Dear colleague,

The first pressure I work out below is \textbf{wrong}: it omits the ratio $A/Z$ of mass number to nuclear charge. I then trace the error and repair it.

Take neutral, fully ionised matter made of $^{16}$O ($Z=8$) and $^{24}$Mg ($Z=12$) at a mass density $\rho=1.0 \times 10^{9}$~g/cm$^3$. As a model, I assume that each nucleus has mass $Am_u$, with $m_u$ the atomic mass unit, that the nuclei carry all the mass, and that the electrons, of mass $m$, form a uniform ideal gas. The pressure $P$ is that of the electrons at zero temperature. All numbers belong to this model.

\textbf{The wrong attempt.} Two spin states occupy each phase-space volume $h^3=(2\pi\hbar)^3$. Filling them up to the Fermi momentum $p_F=mcx$ gives the electron density
\begin{equation}\label{count}
n=\frac{2}{h^3}\,\frac{4\pi p_F^3}{3}=\frac{(mcx)^3}{3\pi^2\hbar^3}.
\end{equation}
The attempt divides $\rho$ by $m_u$ and calls the result $n$:
\begin{equation}\label{bad}
n_w=\frac{\rho}{m_u},\qquad x_w=\frac{\hbar}{mc}\left(\frac{3\pi^2\rho}{m_u}\right)^{1/3}\qquad\text{(wrong)}.
\end{equation}
It inserts this into the equation of state, which I derive below,
\begin{equation}\label{eos}
P=\frac{m^4c^5}{24\pi^2\hbar^3}\,f(x),\qquad f(x)=x(2x^2-3)\sqrt{1+x^2}+3\,\mathrm{arsinh}\,x,
\end{equation}
and obtains the wrong values $x_w=10.1$ and $P_w=1.23 \times 10^{26}$~Pa.

\textbf{The symptom.} The composition never entered, so hydrogen would have the same pressure as our mixture at equal $\rho$. Counting charges shows what has happened. A Fermi sphere with $x=x_w$ holds $6.02 \times 10^{32}$ electrons per cm$^3$, whereas the nuclei contain $3.01 \times 10^{32}$ protons per cm$^3$. We have supplied 16 electrons for each oxygen nucleus and 24 for each magnesium nucleus, contradicting the premise of neutrality.

\textbf{The faulty line.} Equation~\eqref{bad} counts nucleons. A nucleus of mass $Am_u$ brings $Z$ electrons, so the mass per electron is $(A/Z)m_u$.

\textbf{The mended derivation.} Both nuclei have $A/Z=2$, so for any mixing ratio
\begin{equation}\label{good}
n=\frac{Z}{A}\,\frac{\rho}{m_u},\qquad x=\frac{\hbar}{mc}\left(\frac{3\pi^2\rho}{(A/Z)\,m_u}\right)^{1/3}.
\end{equation}
An electron of momentum $p=mcu$ has energy $mc^2\sqrt{1+u^2}$ and speed $v=cu/\sqrt{1+u^2}$. The pressure is the isotropic momentum flux,
\begin{equation}\label{flux}
P=\frac13\int_0^{p_F}pv\,\frac{8\pi p^2\,dp}{h^3}
=\frac{m^4c^5}{3\pi^2\hbar^3}\int_0^x\frac{u^4\,du}{\sqrt{1+u^2}}.
\end{equation}
Since $f(0)=0$ and $f'(x)=8x^4/\sqrt{1+x^2}$, the last integral is $f(x)/8$, which proves Eq.~\eqref{eos}.

Compression at zero temperature keeps the entropy zero, and $n\propto x^3$. The adiabatic index is therefore $\Gamma=d\ln P/d\ln n=xf'/(3f)$. With $u=xt$ and the Fermi speed $v_F=cx/\sqrt{1+x^2}$,
\begin{equation}\label{index}
\frac{1}{3\Gamma}=\frac{P}{np_Fv_F}=\int_0^1t^4\sqrt{\frac{1+x^2}{1+x^2t^2}}\;dt.
\end{equation}
For $0<t<1$ the integrand grows with $x$, from $t^4$ at $x=0$ to $t^3$ as $x\to\infty$. The integral thus rises from $1/5$ to $1/4$, and $\Gamma$ falls from $5/3$ to $4/3$.

The kinetic Fermi energy is $E_F=mc^2(\sqrt{1+x^2}-1)$, so the density of states per volume at the Fermi level is $g=dn/dE_F=3n\sqrt{1+x^2}/(mc^2x^2)$. For $k_BT\ll E_F$, the leading term of the Sommerfeld expansion gives the heat capacity per electron at constant volume,
\begin{equation}\label{heat}
c_e=\frac{\pi^2k_B^2T}{3}\,\frac{g}{n}=\pi^2k_B\,\frac{k_BT}{mc^2}\,\frac{\sqrt{1+x^2}}{x^2}.
\end{equation}
I evaluate it at $T=1.0 \times 10^{8}$~K, where $k_BT/E_F=0.0024$.

\textbf{The size of the error.} Equations~\eqref{bad} and \eqref{good} lead to these values:

\begin{center}
\begin{tabular}{lccc}
 & wrong & mended & wrong/mended\\
\hline
$x$ & $10.1$ & $8.01$ & $1.26$\\
$E_F$ (MeV) & $4.67$ & $3.61$ & $1.29$\\
$P$ (Pa) & $1.23 \times 10^{26}$ & $4.86 \times 10^{25}$ & $2.53$\\
$\Gamma$ & $1.340$ & $1.343$ & $0.997$\\
$c_e/k_B$ & $0.0166$ & $0.0209$ & $0.791$
\end{tabular}
\end{center}

The attempt overestimates the pressure by $153$ per cent. Integrating $d\ln P=\Gamma\,d\ln n$ over the spurious doubling of $n$ confines $P_w/P$ between $2^{4/3}=2.52$ and $2^{5/3}=3.17$ at any density, and our case lies near the lower end. The index itself moves by less than one per cent, so check the charge count as well as the slope of $\ln P$ against $\ln\rho$.

The error shrinks under compression but never disappears: the ratio $P_w/P$, plotted against $\rho$ at zero temperature and fixed $A/Z=2$, falls from the nonrelativistic limit $2^{5/3}$ to the ultrarelativistic limit $2^{4/3}$. The crossover lies around $x=1$, that is, near $\rho=1.9 \times 10^{6}$~g/cm$^3$. Our case, marked by the vertical line at $\rho=1.0 \times 10^{9}$~g/cm$^3$, lies well beyond it.

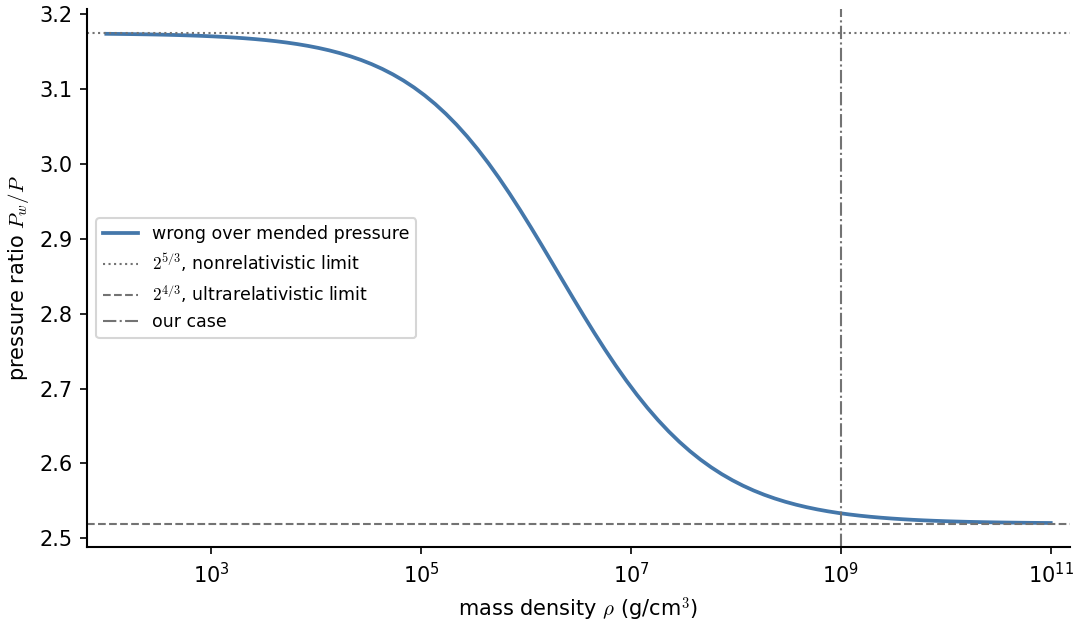

The charge count does not test the prefactor of Eq.~\eqref{eos}, which in terms of $h$ reads $\pi m^4c^5/(3h^3)$. Merely writing $h$ for $\hbar$ in Eq.~\eqref{eos} would lower $P$ by the factor $(2\pi)^3=248$, to a wrong $1.96 \times 10^{23}$~Pa, and leave the slope unchanged. Equation~\eqref{index} catches that slip: $P/(np_Fv_F)$ would be $0.00100$, outside the allowed interval from $1/5$ to $1/4$. The mended pressure, $P=4.86 \times 10^{25}$~Pa, gives $0.248$, inside it.

With best wishes,

Your colleague in theory